\section*{The Kane--Fisher--Polchinski fixed point of the $\nu=2/3$ edge}

\subsection*{Premises}

I consider a straight edge along $x$ at zero temperature and call the direction of increasing $x$ downstream. The elementary charge is $e$, and $h=2\pi\hbar$. I derive the long-distance theory of this edge, and its conductance, from five premises.

(P1) The edge carries two chiral boson fields: $\phi_1$ for a downstream mode of filling $1$ and $\phi_2$ for an upstream mode of filling $1/3$. The electron densities are $n_i=\partial_x\phi_i/2\pi$, their sum is $n$, and
\begin{equation}\label{comm}
[\phi_i(x),\phi_j(x')]=i\pi (K^{-1})_{ij}\,\mathrm{sgn}(x-x'),\qquad K=\mathrm{diag}(1,-3).
\end{equation}

(P2) The interactions are short-ranged and uniform along the edge, so that
\begin{equation}
H_0=\frac{\hbar}{4\pi}\int dx\,\big[v_1(\partial_x\phi_1)^2+3v_2(\partial_x\phi_2)^2+2v_{12}\,\partial_x\phi_1\partial_x\phi_2\big].
\end{equation}
I require $v_1,v_2>0$ and $v_{12}^2<3v_1v_2$, which makes $H_0$ positive.

(P3) Single electrons tunnel between the modes with a random amplitude. By \eqref{comm}, the operator $e^{i(m_1\phi_1+m_2\phi_2)}$ changes the electron number of mode $i$ by $-(K^{-1}m)_i$. For $m=(1,3)$ it therefore moves one electron from mode 1 to mode 2, and I write
\begin{equation}
H_t=\hbar\int dx\,\big[\xi(x)\,O(x)+\mathrm{h.c.}\big],\qquad O\propto e^{i\theta},\qquad \theta=\phi_1+3\phi_2 .
\end{equation}
The amplitude is a complex Gaussian variable with zero mean, $\overline{\xi\xi}=0$ and $\overline{\xi(x)\xi^*(x')}=D\,\delta(x-x')$, where the bar denotes the disorder average. Since $[\theta(x),\theta(x')]=-2\pi i\,\mathrm{sgn}(x-x')$, the operators $O$ and $O^\dagger$ commute at different points and are bosonic.

(P4) A contact at electrochemical potential $\mu$ couples to the total density through $-\mu\int n\,dx$. Each freely propagating eigenmode of the edge leaves a contact in equilibrium with it and carries its current unchanged to the next contact.

(P5) No other fixed point lies between the weak-disorder region, where I compute the flow perturbatively, and the disordered fixed point that I construct below.

\subsection*{Eigenmodes of the clean edge}

I rescale the fields as $\chi_1=\phi_1$ and $\chi_2=\sqrt3\,\phi_2$. Then $K$ becomes $\eta=\mathrm{diag}(1,-1)$ and $H_0=(\hbar/4\pi)\int dx\,\partial_x\chi^TV\partial_x\chi$, with
\begin{equation}
V=\begin{pmatrix}v_1&u\\u&v_2\end{pmatrix},\qquad u=\frac{v_{12}}{\sqrt3}.
\end{equation}
To diagonalise $V$ without changing the commutators I use the hyperbolic rotation
\begin{equation}
\chi=B(\beta)\begin{pmatrix}\phi_+\\ \phi_-\end{pmatrix},\qquad
B(\beta)=\begin{pmatrix}\cosh\beta&-\sinh\beta\\-\sinh\beta&\cosh\beta\end{pmatrix},
\end{equation}
which obeys $B^T\eta B=\eta$ and $B(\beta)B(\beta')=B(\beta+\beta')$. The off-diagonal element of $B^TVB$ is $u\cosh2\beta-\frac12(v_1+v_2)\sinh2\beta$. It vanishes when
\begin{equation}\label{cdef}
\tanh2\beta=c,\qquad c\equiv\frac{2u}{v_1+v_2}=\frac{2v_{12}}{\sqrt3\,(v_1+v_2)} .
\end{equation}
This defines the scaled intermode coupling $c$. By (P2), $c^2<4v_1v_2/(v_1+v_2)^2\le1$, so a real $\beta$ exists. The diagonal elements have the difference $v_1-v_2$ and the sum $(v_1+v_2)\cosh2\beta-2u\sinh2\beta$, which gives
\begin{equation}\label{vel}
v_\pm=\tfrac12\Big[(v_1+v_2)\sqrt{1-c^2}\pm(v_1-v_2)\Big].
\end{equation}
Both are positive, because their sum is positive and their product is $v_1v_2-u^2>0$. The Heisenberg equations are $\partial_t\phi_\pm=\mp v_\pm\partial_x\phi_\pm$, so $\phi_+$ moves downstream and $\phi_-$ upstream.

\subsection*{Charge field, neutral field and scaling dimension}

I define a charge field and a neutral field by
\begin{equation}
\phi_\rho=\sqrt{\tfrac32}\,(\phi_1+\phi_2),\qquad \phi_\sigma=\frac{\phi_1+3\phi_2}{\sqrt2},
\end{equation}
so that $n=\sqrt{2/3}\,\partial_x\phi_\rho/2\pi$ and $\theta=\sqrt2\,\phi_\sigma$. This change of basis is itself a hyperbolic rotation: $(\phi_\rho,\phi_\sigma)^T=B(-\beta_*)\chi$, with $\cosh\beta_*=\sqrt{3/2}$ and $\sinh\beta_*=1/\sqrt2$. The two fields therefore commute with each other and have the commutator matrix $\eta$. Composing the rotations, with $\gamma=\beta_*-\beta$, I find
\begin{equation}\label{mix}
\phi_\rho=\cosh\gamma\,\phi_++\sinh\gamma\,\phi_-,\qquad
\phi_\sigma=\sinh\gamma\,\phi_++\cosh\gamma\,\phi_- .
\end{equation}
Inserting the inverse of \eqref{mix} in the diagonal form of $H_0$ gives
\begin{equation}\label{Hrs}
H_0=\frac{\hbar}{4\pi}\int dx\,\big[v_\rho(\partial_x\phi_\rho)^2+v_\sigma(\partial_x\phi_\sigma)^2+2w\,\partial_x\phi_\rho\partial_x\phi_\sigma\big],
\end{equation}
where $w=-\frac12(v_++v_-)\sinh2\gamma$. At $\gamma=0$ the coupling $w$ vanishes, $v_\rho=v_+$ and $v_\sigma=v_-$.

Next I need the correlator of $O$ in imaginary time $\tau=it$. With a short-distance cutoff $\epsilon$, the mode expansion of either eigenmode gives, at equal positions,
\begin{equation}
\langle\phi_\pm(\tau)\phi_\pm(0)-\phi_\pm(0)^2\rangle=\int_0^\infty\frac{dk}{k}\,e^{-k\epsilon}\big(e^{-kv_\pm|\tau|}-1\big)=-\ln\Big(1+\frac{v_\pm|\tau|}{\epsilon}\Big).
\end{equation}
The fields are Gaussian, so the correlator of $e^{ia\phi_\pm}$ is the exponential of $a^2$ times this expression and decays as $|\tau|^{-a^2}$. By \eqref{mix}, $\theta$ contains $\phi_+$ with $a=\sqrt2\sinh\gamma$ and $\phi_-$ with $a=\sqrt2\cosh\gamma$. The two factors multiply. I fix the normalisation of $O$ with a short-time cutoff $\tau_0$ by
\begin{equation}\label{norm}
\langle O(x,\tau)O^\dagger(x,0)\rangle=\Big(\frac{\tau_0}{|\tau|}\Big)^{2\Delta},\qquad \Delta=\sinh^2\gamma+\cosh^2\gamma=\cosh2\gamma .
\end{equation}
Now $\cosh2\beta_*=2$ and $\sinh2\beta_*=\sqrt3$, while \eqref{cdef} gives $\cosh2\beta=1/\sqrt{1-c^2}$ and $\sinh2\beta=c/\sqrt{1-c^2}$. The addition theorem for $\cosh(2\beta_*-2\beta)$ then yields
\begin{equation}\label{Delta}
\Delta=\frac{2-\sqrt3\,c}{\sqrt{1-c^2}} .
\end{equation}
Uncoupled modes have $\Delta=2$. The minimum is $\Delta=1$, reached at $\gamma=0$, that is at $c=\sqrt3/2$, where the charge and neutral fields are the eigenmodes.

\subsection*{Flow at weak disorder}

I average over $\xi$ with replicas $r$, whose number is sent to zero at the end. In the interaction picture the Gaussian average of the time-ordered exponential of $H_t$ is
\begin{equation}\label{rep}
\mathcal T\exp\Big[D\sum_{r,r'}\int dx\,d\tau\,d\tau'\;O_r(x,\tau)\,O^\dagger_{r'}(x,\tau')\Big],
\end{equation}
with $|\tau-\tau'|>\tau_0$ within one replica. The constant $D$ has the dimension of inverse length times inverse time squared. I define the dimensionless disorder strength
\begin{equation}\label{Wdef}
W=8\pi D\tau_0^3\,\frac{v_+v_-}{v_++v_-}.
\end{equation}
I now raise the cutoff from $\tau_0$ to $\tau_0e^{dl}$ and work to first order in $W$. This has two effects.

First, \eqref{norm} requires the operator normalised at the new cutoff to be $e^{\Delta\,dl}O$. To keep \eqref{rep} unchanged, $D$ must become $De^{-2\Delta\,dl}$. The factor $\tau_0^3$ in \eqref{Wdef}, which accounts for one space integral and two time integrals, grows by $e^{3\,dl}$. Hence
\begin{equation}\label{flowW}
\frac{dW}{dl}=(3-2\Delta)\,W .
\end{equation}

Second, pairs in the same replica whose separation $s=\tau-\tau'$ obeys $\tau_0<|s|<\tau_0e^{dl}$ drop out of \eqref{rep} and must be absorbed in $H_0$. Operators in different replicas have no contraction and stay in the sum. For one replica, Wick's theorem and an expansion about the midpoint give
\begin{equation}
\mathcal T\,O(\tau+\tfrac s2)\,O^\dagger(\tau-\tfrac s2)=\Big(\frac{\tau_0}{|s|}\Big)^{2\Delta}\Big[1+is\,\partial_\tau\theta-\frac{s^2}{2}:\!(\partial_\tau\theta)^2\!:+\dots\Big].
\end{equation}
The first term shifts the energy by a constant, and the odd terms cancel between the two signs of $s$. The terms of order $s^4$ and beyond are uniform operators of dimension at least 4, whose couplings fall as $e^{-2l}$ or faster, and I drop them. The shell has total width $2\tau_0\,dl$, so the quadratic term adds $-g\int dx\,d\tau:\!(\partial_\tau\theta)^2\!:$ to the exponent, with $g=D\tau_0^3\,dl$.

I identify this addition with $-\int d\tau\,\delta H/\hbar$. Using $\partial_\tau=-i\partial_t$, the Heisenberg equations and \eqref{mix}, I obtain
\begin{equation}
\delta H=-\hbar g\int dx\,(\partial_t\theta)^2=-2\hbar g\int dx\,\big(v_+\sinh\gamma\,\partial_x\phi_+-v_-\cosh\gamma\,\partial_x\phi_-\big)^2 ,
\end{equation}
with normal ordering understood. The diagonal terms change $v_\pm$ by amounts of order $W\,dl$, which enter \eqref{flowW} at order $W^2$. The cross term gives the velocity matrix the off-diagonal element $\delta V_{+-}=4\pi g\,v_+v_-\sinh2\gamma$. By \eqref{cdef}, a further rotation through $d\beta=\delta V_{+-}/(v_++v_-)$ removes it. Since $d\gamma=-d\beta$ and $d\Delta=2\sinh2\gamma\,d\gamma$, I find
\begin{equation}\label{flowD}
\frac{d\Delta}{dl}=-8\pi D\tau_0^3\,\frac{v_+v_-}{v_++v_-}\,\sinh^22\gamma=-(\Delta^2-1)\,W .
\end{equation}

By \eqref{flowW}, weak disorder grows when $\Delta<3/2$. Setting \eqref{Delta} equal to $3/2$ and squaring gives $21c^2-16\sqrt3\,c+7=0$, so the disorder grows for
\begin{equation}\label{window}
\frac{8\sqrt3-3\sqrt5}{21}<c<\frac{8\sqrt3+3\sqrt5}{21},
\end{equation}
that is for $0.340<c<0.979$.

Dividing \eqref{flowW} by \eqref{flowD} gives $dW/d\Delta=(2\Delta-3)/(\Delta^2-1)$. I integrate by partial fractions from the initial values $\Delta_0>1$ and $W_0$:
\begin{equation}\label{traj}
W(\Delta)=W_0+\frac52\ln\frac{\Delta+1}{\Delta_0+1}-\frac12\ln\frac{\Delta-1}{\Delta_0-1}.
\end{equation}
For $\Delta_0<3/2$, equation \eqref{flowD} makes $\Delta$ decrease, so the growth rate $3-2\Delta$ stays above its positive initial value and $W$ increases without bound. By \eqref{traj} this forces $\Delta\to1$. Equations \eqref{flowW} and \eqref{flowD} were derived for small $W$, so I treat $\Delta=1$ separately, at arbitrary disorder strength.

\subsection*{Solution at $\Delta=1$}

At $\Delta=1$ the coupling $w$ in \eqref{Hrs} vanishes, and $H_t$ does not contain $\phi_\rho$. The charge field is then a free downstream mode. The neutral field moves upstream, and $O\propto e^{i\sqrt2\phi_\sigma}$ has dimension 1. I define three currents by
\begin{equation}
J^1+iJ^2=\frac{O}{2\pi v_\sigma\tau_0},\qquad J^3=\frac{\partial_x\phi_\sigma}{2\sqrt2\,\pi}.
\end{equation}
From $[\phi_\sigma(x),\phi_\sigma(x')]=-i\pi\,\mathrm{sgn}(x-x')$ I get $[J^3(x),O(x')]=\delta(x-x')\,O(x')$ and $[J^3(x),J^3(x')]=(i/4\pi)\,\delta'(x-x')$. The Frenkel--Kac construction, which holds for a single chiral boson with the exponent $\sqrt2$, completes these to the $SU(2)$ current algebra
\begin{equation}\label{KM}
[J^i(x),J^j(x')]=i\varepsilon^{ijk}J^k(x)\,\delta(x-x')+\frac{i}{4\pi}\,\delta^{ij}\,\delta'(x-x').
\end{equation}
Here upper indices are vector components, and repeated ones are summed. The level is the coefficient of $(i/4\pi)\delta'$, so this is $SU(2)_1$. At level 1 the Sugawara form of the free Hamiltonian has the prefactor $2\pi\hbar v_\sigma/3$, and the neutral sector becomes
\begin{equation}\label{Hs}
H_\sigma=\hbar\int dx\,\Big[\frac{2\pi v_\sigma}{3}:\!\mathbf J\cdot\mathbf J\!:+\,\mathbf b\cdot\mathbf J\Big],\qquad
\mathbf b=4\pi v_\sigma\tau_0\,(\mathrm{Re}\,\xi,\,-\mathrm{Im}\,\xi,\,0).
\end{equation}
The components $b^1$ and $b^2$ are independent white noises of strength $\Gamma=8\pi^2v_\sigma^2\tau_0^2D$. I take the continuum limit $\tau_0\to0$ at fixed $\Gamma$, and treat the noise as the limit of smooth functions.

The first term of \eqref{Hs} translates the currents upstream, and the commutator of the second follows from \eqref{KM}. Together they give
\begin{equation}\label{eom}
\partial_t\mathbf J=v_\sigma\partial_x\mathbf J+\mathbf b\times\mathbf J+\frac{\partial_x\mathbf b}{4\pi}.
\end{equation}
A shift of $\mathbf J$ removes the last term, and a position-dependent rotation removes the cross product. With the generators $(L^k)^{ij}=-\varepsilon^{ijk}$, for which $(\mathbf b\cdot\mathbf L)\mathbf J=\mathbf b\times\mathbf J$, I define the rotation $R(x)$ and new currents by
\begin{equation}\label{rot}
v_\sigma\partial_xR=-(\mathbf b\cdot\mathbf L)R,\qquad R(0)=1,\qquad
\mathbf J=R\,\tilde{\mathbf J}-\frac{\mathbf b}{4\pi v_\sigma}.
\end{equation}
Substituting in \eqref{eom} and using $\mathbf b\times\mathbf b=0$ leaves $\partial_t\tilde{\mathbf J}=v_\sigma\partial_x\tilde{\mathbf J}$.

To show that $\tilde{\mathbf J}$ obeys the same algebra, I impose \eqref{KM} on it and compute the commutator of $\mathbf J$ from \eqref{rot}. The rotation preserves $\varepsilon^{ijk}$, so the first term gives $i\varepsilon^{ijk}(R\tilde{\mathbf J})^k\delta(x-x')$. In the second term,
\begin{equation}
R(x)R^T(x')\,\delta'(x-x')=\delta'(x-x')+R\,\partial_xR^T\,\delta(x-x'),\qquad R\,\partial_xR^T=\frac{\mathbf b\cdot\mathbf L}{v_\sigma}.
\end{equation}
The extra piece is $-i\varepsilon^{ijk}b^k\delta(x-x')/4\pi v_\sigma$, which is the shift needed to turn $R\tilde{\mathbf J}$ into $\mathbf J$. Thus \eqref{KM} is recovered, and since the map is invertible, the two sets of currents have the same algebra.

The new currents have the algebra and the equation of motion of a clean mode. Up to a constant, $H_\sigma$ is therefore the Sugawara Hamiltonian of $\tilde{\mathbf J}$. For each realisation of $\xi$, the edge at $\Delta=1$ consists of a free downstream charge mode and a free upstream $SU(2)_1$ neutral mode. This theory is scale invariant, and it is the disordered fixed point.

\subsection*{Stability of the fixed point}

Changes of $v_\rho$ and $v_\sigma$ at $w=0$ stay within the family just solved. The remaining parameter of \eqref{Hrs} is $w$, which moves $\Delta$ away from 1. Since $b^3=0$, its term reads
\begin{equation}\label{Hw}
H_w=\sqrt2\,\hbar w\int dx\;R^{3j}(x)\,\partial_x\phi_\rho\,\tilde J^j .
\end{equation}
The operator $\partial_x\phi_\rho\,\tilde J^j$ has dimension 2, and its coefficient is now random.

To find the statistics of this coefficient I divide the edge into slices of width $dx$. By \eqref{rot}, each slice multiplies $R$ by an independent factor $\exp(-\mathbf L\cdot\int\mathbf b\,dx/v_\sigma)$. To first order in $dx$ its mean is
\begin{equation}
1+\frac{\Gamma\,dx}{2v_\sigma^2}\big[(L^1)^2+(L^2)^2\big]=1-\frac{\Gamma\,dx}{2v_\sigma^2}\,\mathrm{diag}(1,1,2).
\end{equation}
Multiplying the factors between $x'$ and $x$ and taking the $33$ element, I get
\begin{equation}
\overline{R^{3j}(x)R^{3j}(x')}=e^{-|x-x'|/\ell},\qquad \ell=\frac{v_\sigma^2}{\Gamma}.
\end{equation}
The mean of $R^{3j}(x)$ decays over the same length away from the arbitrary origin. On scales long compared with $\ell$, the coefficient in \eqref{Hw} is therefore a white noise of zero mean, with a strength $W_w\propto w^2\ell$. The rescaling that gave \eqref{flowW} applies to it with $\Delta$ replaced by 2. To lowest order in $w$,
\begin{equation}
\frac{dW_w}{dl}=(3-2\cdot2)\,W_w=-W_w .
\end{equation}
The coupling between the charge and neutral modes decays, so the fixed point is attractive. With (P5), the flow that starts at weak disorder and $\Delta_0<3/2$ ends there.

\subsection*{Conductance}

I apply (P4) first to the clean edge. By \eqref{mix}, the total density is a sum of two parts $n_\pm=q_\pm\partial_x\phi_\pm/2\pi$, with
\begin{equation}
q_+=\sqrt{\tfrac23}\,\cosh\gamma,\qquad q_-=\sqrt{\tfrac23}\,\sinh\gamma .
\end{equation}
Minimising $H_0-\mu\int n\,dx$ gives $\partial_x\phi_\pm=q_\pm\mu/\hbar v_\pm$. The particle currents are then $\pm v_\pm n_\pm=\pm q_\pm^2\mu/h$.

I take a bar with two such edges between a source at $\mu_S$ and a drain at $\mu_D$. On one edge $\phi_+$ leaves the source and $\phi_-$ leaves the drain, so the particle current towards the drain is $(q_+^2\mu_S-q_-^2\mu_D)/h$. On the other edge the roles are exchanged, and it is $(q_-^2\mu_S-q_+^2\mu_D)/h$. The sum is proportional to $\mu_S-\mu_D$, and the two-terminal conductance is
\begin{equation}\label{G}
G=(q_+^2+q_-^2)\,\frac{e^2}{h}=\frac23\,\Delta\,\frac{e^2}{h}.
\end{equation}
The conductance of the clean edge thus depends on the interaction through $\Delta$.

At the fixed point the eigenmodes are $\phi_\rho$ and $\tilde{\mathbf J}$. The density $n$ contains $\phi_\rho$ with $q_+^2=2/3$ and does not contain $\tilde{\mathbf J}$, so $q_-=0$ for each realisation of the disorder. Under (P1)--(P5), weak random tunnelling with $c$ in the range \eqref{window} therefore leads to
\begin{equation}\label{result}
\Delta_*=1,\qquad G_*=\frac{2e^2}{3h},
\end{equation}
with the current carried by one downstream charge mode, accompanied by an upstream $SU(2)_1$ neutral mode.

Equations \eqref{G} and \eqref{result} give the conductance of the clean edge and of the disordered fixed point, and the figure compares them as the coupling $c$ is varied, with $\Delta$ taken from \eqref{Delta}. The clean curve lies below the line $G=e^2/h$, which corresponds to $\Delta=3/2$, for $0.340<c<0.979$, and in this range weak disorder grows and drives the conductance to $G_*$. Without tunnelling, the edge reaches $G_*$ only at the minimum $c=\sqrt3/2$, where the charge and neutral fields are already the eigenmodes.

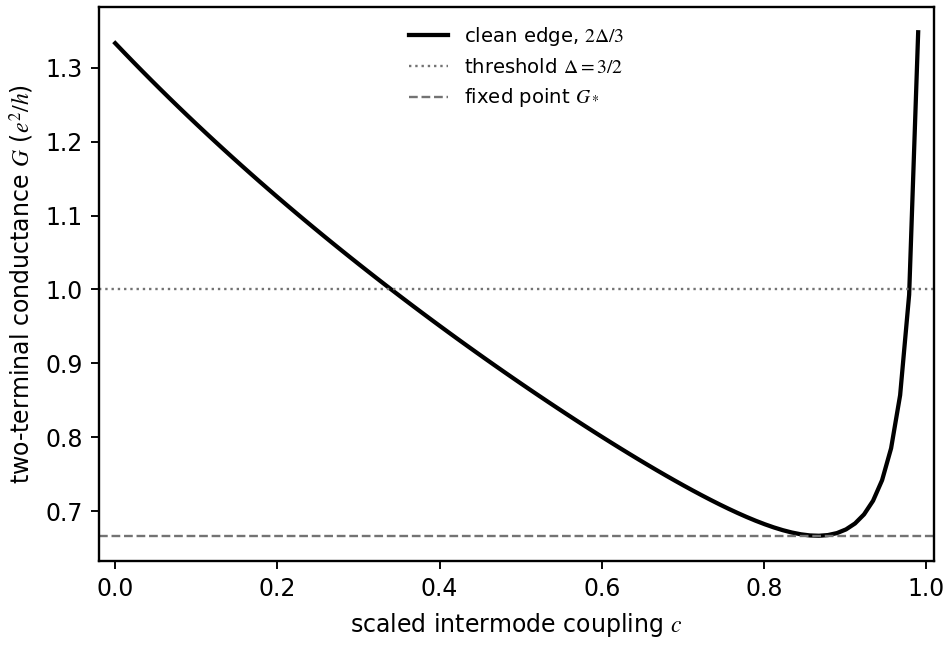

\subsection*{Illustration: a model of the $\nu=5/3$ edge of graphene}

I model this edge as $5/3=1+2/3$. The inner two modes obey (P1)--(P5). The outer one is a downstream mode of filling 1 which, by assumption, neither exchanges electrons nor interacts with them. It leaves the flow unchanged, and under (P4) it has $q^2=1$ and adds $e^2/h$ to the conductance.

I assume the model parameters $v_1=100$ km/s, $v_2=50$ km/s and $v_{12}=80$ km/s, which satisfy (P2). I also assume an initial disorder strength $W_0=0.02$ and a cutoff energy $\hbar/\tau_0=2$ meV. The numbers that follow belong to this model.

Equations \eqref{cdef}, \eqref{vel} and \eqref{Delta} give
\begin{equation}
c=0.616,\qquad v_+=84.1\ \mathrm{km/s},\qquad v_-=34.1\ \mathrm{km/s},\qquad \Delta_0=1.185.
\end{equation}
The coupling lies inside the range \eqref{window}, and the disorder grows at the initial rate $3-2\Delta_0=0.631$. Without tunnelling, \eqref{G} and the outer mode would give a conductance of $(1+2\Delta_0/3)\,e^2/h=1.790\,e^2/h$.

I define the crossover scale $l_1$ as the point where the first-order equations \eqref{flowW} and \eqref{flowD} reach $W=1$. Solving \eqref{traj} for that point gives $\Delta_1=1.017$, and \eqref{flowD} gives
\begin{equation}
l_1=\int_{\Delta_1}^{\Delta_0}\frac{d\Delta}{(\Delta^2-1)\,W(\Delta)}=5.19.
\end{equation}
This is smaller than the value $\ln(1/W_0)/(3-2\Delta_0)=6.20$ obtained with $\Delta$ held fixed, because the decrease of $\Delta$ speeds up the growth of $W$. I convert $l_1$ to a length, using the initial upstream velocity, and to a temperature:
\begin{equation}
L_c=v_-\tau_0\,e^{l_1}=2.01\ \mu\mathrm{m},\qquad T_c=\frac{\hbar}{k_B\tau_0}\,e^{-l_1}=130\ \mathrm{mK}.
\end{equation}
In the limit of lengths far above $L_c$ and energies far below $k_BT_c$, the model edge consists of the outer mode, the downstream charge mode and the upstream $SU(2)_1$ neutral mode. By \eqref{result}, its conductance is
\begin{equation}
G=\frac{e^2}{h}+\frac{2e^2}{3h}=\frac{5e^2}{3h}=1.667\,\frac{e^2}{h}.
\end{equation}